## Premises and notation

I study the single reaction

$$a\,\mathrm{A(g)}+b\,\mathrm{B(g)}=\mathrm{S(s)}+c\,\mathrm{C(g)},\qquad a,b,c>0,$$

in an ideal gas at fixed temperature $T$ and pressure $P$. The solid is pure and has activity one. The feed holds a fixed total amount $N$ of A plus B, an amount $D$ of inert diluent, and no C. I write $x$ for the fraction of A in $N$, with $0<x<1$, and $\xi$ for the amount of solid formed. The standard pressure is $P^\circ$, and I set $p=P/P^\circ$ and $\Delta=c-a-b$. The equilibrium constant $K$ is positive and finite.

## Problem 1. What does the feed ratio change?

**Task.** Write the reaction quotient in terms of $x$ and $\xi$, and find which factors depend on $x$ at fixed $\xi$.

**Solution.** The mole balances are

$$n_A=xN-a\xi,\quad n_B=(1-x)N-b\xi,\quad n_C=c\xi,$$

$$n=n_A+n_B+n_C+D=N+D+\Delta\,\xi .$$

Each partial pressure, divided by $P^\circ$, is $n_i p/n$. Hence

$$Q(x,\xi)=\frac{n_C^{\,c}}{n_A^{\,a}\,n_B^{\,b}}\left(\frac{p}{n}\right)^{\Delta},$$

and equilibrium means $Q=K$. At fixed $\xi$ neither $n_C$ nor $n$ contains $x$. The feed ratio therefore enters through the product $n_A^{\,a}n_B^{\,b}$ alone.

## Problem 2. Does each feed have one equilibrium?

**Task.** Show that, for given $x$, the equation $Q=K$ has one root $\xi(x)$.

**Solution.** I differentiate $L=\ln Q$ at fixed $x$:

$$\frac{\partial L}{\partial \xi}=\frac{a^2}{n_A}+\frac{b^2}{n_B}+\frac{c^2}{n_C}-\frac{\Delta^2}{n}.$$

To find the sign, I put $s=n_A+n_B+n_C\le n$ and expand:

$$s\left(\frac{a^2}{n_A}+\frac{b^2}{n_B}+\frac{c^2}{n_C}\right)-\Delta^2=\frac{(a n_B-b n_A)^2}{n_A n_B}+\frac{(a n_C+c n_A)^2}{n_A n_C}+\frac{(b n_C+c n_B)^2}{n_B n_C}.$$

The last two terms are positive, so the sum of the three fractions on the left exceeds $\Delta^2/s$, which is at least $\Delta^2/n$. Thus $\partial L/\partial\xi>0$.

As $\xi\to0$, $n_C\to0$ and $L\to-\infty$. As $\xi$ approaches the smaller of $xN/a$ and $(1-x)N/b$, a reactant runs out and $L\to+\infty$. A continuous, strictly increasing $L$ crosses $\ln K$ once. The crossing has $\xi>0$, so solid is present and its unit activity is consistent.

## Problem 3. Which feed makes the quotient smallest?

**Task.** Hold $\xi$ fixed, with $0<\xi<N/(a+b)$, and minimise $Q$ over $x$.

**Solution.** By Problem 1 I need to maximise

$$g(x)=a\ln(xN-a\xi)+b\ln\big((1-x)N-b\xi\big)$$

over the values of $x$ that keep both amounts positive. Its derivatives are

$$g'=\frac{aN}{n_A}-\frac{bN}{n_B},\qquad g''=-\frac{aN^2}{n_A^2}-\frac{bN^2}{n_B^2}<0 .$$

The stationary point has $n_A:n_B=a:b$. Reaction removes A and B in this same ratio, so the feed must have it too:

$$x^*=\frac{a}{a+b}.$$

Since $g$ is strictly concave, $Q(x,\xi)>Q(x^*,\xi)$ for every other allowed $x$. The minimiser $x^*$ contains neither $\xi$ nor $K$.

## Problem 4. Where is the yield greatest?

**Task.** Turn the minimum of $Q$ at fixed extent into a maximum of the equilibrium amount of solid.

**Solution.** Let $\xi^*=\xi(x^*)$, and suppose that some $x\ne x^*$ gave $\xi(x)\ge\xi^*$. The extent $\xi^*$ would then be reachable from the feed $x$. Problems 2 and 3 would give

$$K=Q\big(x,\xi(x)\big)\ge Q(x,\xi^*)>Q(x^*,\xi^*)=K,$$

a contradiction. Hence $\xi(x)<\xi^*$ for every $x\ne x^*$.

**At fixed $T$, $P$, $N$ and $D$, the equilibrium amount of solid is greatest at the feed ratio A:B $=a:b$, for every positive finite $K$.**

## Problem 5. How sharp is the maximum?

**Task.** Find $d^2\xi/dx^2$ at $x^*$ and its behaviour as $K\to\infty$.

**Solution.** I differentiate $L(x,\xi(x))=\ln K$ twice. At $x^*$ the first derivative $\xi'$ vanishes, which leaves $\xi''=-L_{xx}/L_\xi$. With $m=N/(a+b)-\xi^*$, the remaining amounts are $n_A=am$ and $n_B=bm$, so

$$\xi''(x^*)=-\frac{\dfrac{(a+b)N^2}{ab\,m^2}}{\dfrac{c}{\xi^*}+\dfrac{a+b}{m}-\dfrac{\Delta^2}{n}} .$$

As $K\to\infty$ the root $\xi^*$ tends to $N/(a+b)$, because $Q(x^*,\xi)$ is finite at any smaller extent. Then $m\to0$ and $m\,\xi''\to-N^2/(ab)$. The position of the maximum stays put while its curvature grows without bound.

## Problem 6. Boron nitride at reduced pressure

**Task.** Apply the result to

$$\mathrm{BCl_3(g)+NH_3(g)=BN(s)+3\,HCl(g)}$$

at 1 kPa, with $P^\circ=$ 100 kPa. The feed contains 1 mol of $\mathrm{BCl_3}$ plus $\mathrm{NH_3}$ and 4 mol of argon. I treat a model in which this is the sole reaction, and take three assumed equilibrium constants: 0.0005, 0.05 and 5. Compare the stoichiometric feed with one whose $\mathrm{BCl_3}$ fraction is $x=$ 0.3.

**Solution.** Here $a=b=1$, $c=3$ and $\Delta=1$. The best feed is therefore $\mathrm{BCl_3:NH_3}=1:1$, or $x^*=1/2$, before any $K$ is chosen. For the amounts I set $y=\xi/N$ and $d=D/N$, and the equilibrium condition becomes

$$(3y)^3\,p=K\,(x-y)(1-x-y)(1+d+y),\qquad 0<y<\min(x,1-x).$$

I solve this for $y$ and take the curvature from Problem 5:

| Assumed $K$ | BN at $x=$ 0.3 (mol) | BN at $x=1/2$ (mol) | $-\xi''(x^*)$ (mol) |
|---|---|---|---|
| 0.0005 | 0.103 | 0.112 | 0.421 |
| 0.05 | 0.259 | 0.319 | 3.00 |
| 5 | 0.299 | 0.468 | 28.6 |

In each row the 1:1 feed gives more BN, and the maximum sharpens as $K$ rises. The condition is unchanged when $x$ and $1-x$ are exchanged, so a $\mathrm{BCl_3}$ fraction of 0.70 gives the same yields as 0.3.

The pressure enters through $K/p$. Lowering $P$ at fixed $K$ thus acts like raising $K$ at fixed $P$. Because $Q$ increases with $\xi$, this raises the BN yield at every feed ratio, and the best ratio remains 1:1.

Raising $K$ from 0.0005 through 0.05 to 5 makes the maximum of the BN yield higher and sharper but leaves it at $x^*=1/2$. The curves give the equilibrium amount of BN against the $\mathrm{BCl_3}$ fraction $x$, with the pressure held at 1 kPa and the feed at 1 mol of the two reactants plus 4 mol of argon.

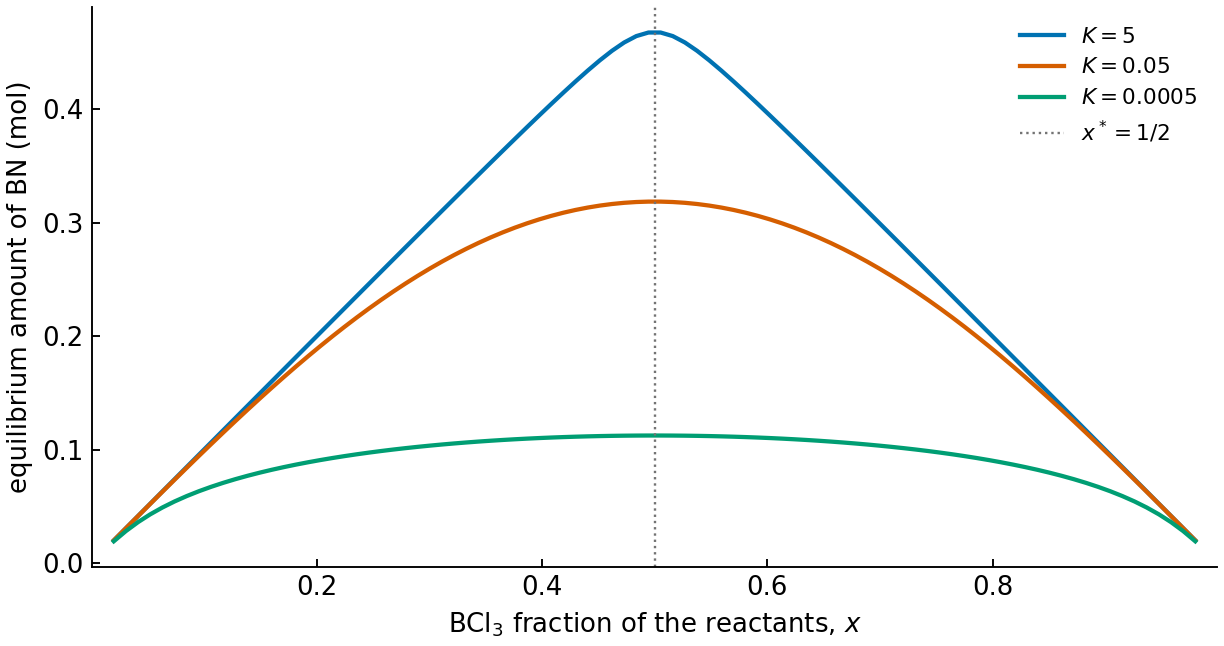

The amount of BN must be kept apart from the fraction of $\mathrm{BCl_3}$ converted, $\theta=\xi/(xN)$. At the maximum $\xi'=0$, so

$$\left.\frac{d\theta}{dx}\right|_{x^*}=-\frac{\xi^*}{N\,x^{*2}}<0 .$$

A slightly ammonia-rich feed therefore converts a larger fraction of its $\mathrm{BCl_3}$ while it deposits less BN. For $K=$ 0.05 the model converts 63.7 % of the $\mathrm{BCl_3}$ at $x=1/2$ and 86.5 % at $x=$ 0.3. The 1:1 feed maximises the amount of film for the fixed total of the two reactants; it does not maximise the conversion of $\mathrm{BCl_3}$.